# Appendix: Limited area saving from tapered supply vias in a stack

## Model and statement

A stack has $N$ tiers, and each tier draws the same constant current $I_0$ from one supply net. The net is fed from one end of the stack. Interfaces are counted from the far end: interface 1 lies just before the farthest tier, and interface $N$ lies between the feed and the nearest tier. Interface $k$ carries the current of the $k$ tiers beyond it, so its current is

$$I_k = kI_0,\qquad k=1,\dots,N.$$

The vias of one interface are connected in parallel. They have the same length $h$ and resistivity $\rho$ at all interfaces, and each via has a constant cross-section along its length. Let $A_k>0$ be the summed conductor cross-section at interface $k$. The resistance of the interface is $\rho h/A_k$, and its voltage drop is

$$v_k=\frac{g\,k}{A_k},\qquad g=\rho h I_0 .$$

Drops inside the tiers and at contacts are set to zero. The total drop $V$ is taken from the feed to the farthest tier, and the total via area is $T$:

$$V=\sum_{k=1}^{N}v_k,\qquad T=\sum_{k=1}^{N}A_k .$$

"Tapered" means that $A_k$ changes from interface to interface. "Uniform" means that all $A_k$ are equal. Both designs have the same $V$. With the abbreviation

$$S_N=\sum_{k=1}^{N}\sqrt{k},$$

the result has three parts:

1. The least total area at fixed $V$ has $A_k\propto\sqrt{k}$, that is, $A_k\propto\sqrt{I_k}$.
2. The ratio of this least area to the area of the uniform design is
$$r_N=\frac{2S_N^2}{N^2(N+1)} .$$
3. For $N\to\infty$ the ratio tends to $8/9$.

## First derivation: a multiplier for the voltage budget

**Minimum.** Take the drops $v_k>0$ as variables. Since $A_k=gk/v_k$, the task is to minimise

$$T(v_1,\dots,v_N)=g\sum_{k=1}^{N}\frac{k}{v_k}\qquad\text{with}\qquad \sum_{k=1}^{N}v_k=V .$$

Introduce a multiplier $\lambda>0$ and the function

$$\mathcal L=g\sum_{k=1}^{N}\frac{k}{v_k}+\lambda\left(\sum_{k=1}^{N}v_k-V\right).$$

Setting its derivatives to zero gives

$$-\frac{gk}{v_k^2}+\lambda=0\quad\Rightarrow\quad v_k=\sqrt{\frac{g}{\lambda}}\,\sqrt{k}.$$

The voltage condition requires $\sqrt{g/\lambda}\,S_N=V$, hence

$$v_k=\frac{V\sqrt{k}}{S_N},\qquad A_k=\frac{gk}{v_k}=\frac{gS_N}{V}\sqrt{k}.$$

This stationary point is the global minimum. The second derivatives of $\mathcal L$ are $2gk/v_k^3>0$ on the diagonal and zero elsewhere, so $\mathcal L$ is strictly convex for positive drops. Its stationary point is therefore its unique minimum. On the set $\sum v_k=V$ the functions $\mathcal L$ and $T$ coincide, so the same point minimises $T$ there. Summing the areas gives

$$T_{\min}=\frac{gS_N}{V}\sum_{k=1}^{N}\sqrt{k}=\frac{gS_N^2}{V}.$$

**Ratio.** In the uniform design every interface has the area $A_{\mathrm u}$. The voltage condition is

$$V=\frac{g}{A_{\mathrm u}}\sum_{k=1}^{N}k=\frac{gN(N+1)}{2A_{\mathrm u}},$$

so that

$$T_{\mathrm u}=NA_{\mathrm u}=\frac{gN^2(N+1)}{2V}.$$

Division yields

$$r_N=\frac{T_{\min}}{T_{\mathrm u}}=\frac{2S_N^2}{N^2(N+1)}.$$

**Limit.** The function $\sqrt{x}$ increases, so $\sqrt{k}$ exceeds the integral of $\sqrt{x}$ from $k-1$ to $k$. Summation over $k$ gives the lower bound below. For the upper bound, separate the last term $\sqrt N$; each remaining $\sqrt{k}$ is smaller than the integral from $k$ to $k+1$. Thus

$$\frac23N^{3/2}<S_N<\frac23N^{3/2}+\sqrt N .$$

After division by $N^{3/2}$ the outer terms tend to $2/3$, and so does $S_N/N^{3/2}$. Therefore

$$r_N=2\left(\frac{S_N}{N^{3/2}}\right)^2\frac{N}{N+1}\;\longrightarrow\;2\cdot\frac49=\frac89 .$$

## Second derivation: a sum of squares

**Minimum.** Keep the areas as variables and form the product of total area and total drop:

$$\frac{TV}{g}=\left(\sum_{i=1}^{N}A_i\right)\left(\sum_{j=1}^{N}\frac{j}{A_j}\right).$$

The terms with $i=j$ add up to $\sum k$. Each pair $i<j$ contributes two terms, which can be completed to a square:

$$\frac{jA_i}{A_j}+\frac{iA_j}{A_i}=2\sqrt{ij}+\frac{\left(A_i\sqrt j-A_j\sqrt i\right)^2}{A_iA_j}.$$

Since $\sum k+2\sum_{i<j}\sqrt{ij}=S_N^2$, every choice of positive areas satisfies

$$\frac{TV}{g}=S_N^2+\sum_{i<j}\frac{\left(A_i\sqrt j-A_j\sqrt i\right)^2}{A_iA_j}.$$

The last sum is not negative. It vanishes if and only if $A_i/\sqrt i=A_j/\sqrt j$ for all pairs, which is the square-root law. At fixed $V$ the least area is then $gS_N^2/V$. The common factor in $A_k=a\sqrt k$ follows from $V=g\sum k/(a\sqrt k)=gS_N/a$, so $a=gS_N/V$.

**Ratio.** For equal areas the common area cancels from the product:

$$\frac{T_{\mathrm u}V}{g}=N\sum_{k=1}^{N}k=\frac{N^2(N+1)}2 .$$

Dividing the least product $S_N^2$ by this one gives $r_N=2S_N^2/[N^2(N+1)]$. The sum of squares also gives the saving directly:

$$1-r_N=\frac{2}{N^2(N+1)}\sum_{i<j}\left(\sqrt j-\sqrt i\right)^2 .$$

The saving thus comes from the spread of the square roots of the currents.

**Limit.** Define

$$p_k=\frac23k\sqrt{k+1},\qquad q_k=\frac23(k+1)\sqrt k,\qquad p_0=q_0=0.$$

For $k\ge1$ the increments satisfy

$$p_k-p_{k-1}<\sqrt k<q_k-q_{k-1}.$$

The left inequality is equivalent to $2k\sqrt{k+1}<(2k+1)\sqrt k$. Both sides are positive, and the difference of their squares is

$$k(2k+1)^2-4k^2(k+1)=k>0.$$

The right inequality is equivalent to $2k\sqrt{k-1}<(2k-1)\sqrt k$. Neither side is negative, and here

$$k(2k-1)^2-4k^2(k-1)=k>0.$$

Summing the increments from $k=1$ to $N$ gives $p_N<S_N<q_N$. Squaring and multiplying by $2/[N^2(N+1)]$ leads to

$$\frac89<r_N<\frac89\left(1+\frac1N\right).$$

Both bounds tend to $8/9$, so $r_N\to8/9$. The lower bound also proves that the saving $1-r_N$ is below $1/9$ for every finite number of tiers.

The enclosure of $r_N$ between its two bounds is plotted for stacks of 4 to 16 tiers, with equal tier currents and the same total drop in both designs. The exact ratio falls towards $8/9$ as tiers are added, and throughout this range it lies closer to the lower bound than to the upper one.

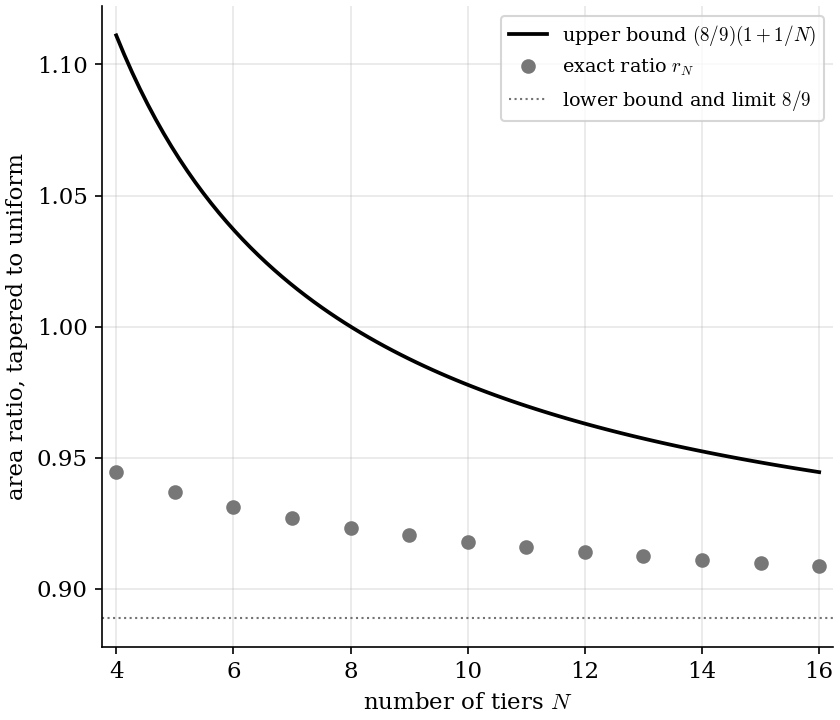

## What each route assumes

Both routes use the same physical premises: equal constant tier currents, one feed end, ohmic vias of equal length and resistivity, no other voltage drops, and a total drop measured to the farthest tier. Both count conductor cross-section as area and compare designs at the same $V$.

**The first route** assumes that the drops, and with them the areas, can vary continuously. It uses differentiability to find the stationary point and strict convexity to show that this point is the global minimum. Its limit rests on the monotonic growth of $\sqrt x$, through a comparison of a sum with an integral.

**The second route** assumes positive areas and uses no derivative or integral. Its bound $T\ge gS_N^2/V$ therefore applies directly to areas restricted to whole numbers of identical vias. Reaching the bound requires areas in the ratios $\sqrt1:\sqrt2:\dots:\sqrt N$. For $N\ge2$ whole numbers of identical vias cannot do this, because $A_2/A_1=\sqrt2$ is irrational. Its limit rests on the two algebraic inequalities for the increments.

The premise of equal tier currents enters through $I_k=kI_0$. If the interface currents are instead arbitrary positive values $I_k$, replacing $k$ by $I_k/I_0$ in either minimisation gives $A_k\propto\sqrt{I_k}$. The area ratio then becomes

$$\frac{\left(\sum_k\sqrt{I_k}\right)^2}{N\sum_kI_k},$$

and the value $8/9$ no longer follows from the premises.

## Four-tier logic stack with tungsten vias

Consider a model logic stack with $N=4$, a current of 2 A per tier, a via length of 10 µm per interface and a total drop of 10 mV. The tungsten vias are represented by an assumed resistivity of 0.1 Ω µm. The areas below are results of this model. The ratio $r_4$ does not depend on the assumed resistivity, since $g$ cancels.

| Interface $k$ | Current (A) | Tapered area (µm²) | Tapered drop (mV) | Uniform area (µm²) | Uniform drop (mV) |
|---|---|---|---|---|---|
| 1 (far end) | 2 | 1229 | 1.63 | 2000 | 1 |
| 2 | 4 | 1738 | 2.30 | 2000 | 2 |
| 3 | 6 | 2129 | 2.82 | 2000 | 3 |
| 4 (feed) | 8 | 2459 | 3.25 | 2000 | 4 |

The total area is 7555 µm² for the tapered design and 8000 µm² for the uniform one. Their ratio is $r_4=$ 0.9444, a saving of 5.56 percent. For comparison, the same formula gives $r_2=$ 0.9714 and $r_8=$ 0.9232, while the limiting saving of $1/9$ is 11.1 percent.

The product $TV$ also fixes the reverse trade. At equal total area, the square-root taper lowers the total drop by the same factor $r_N$. If the four-tier model keeps the uniform design's total area, tapering reduces the drop from 10 mV to 9.44 mV.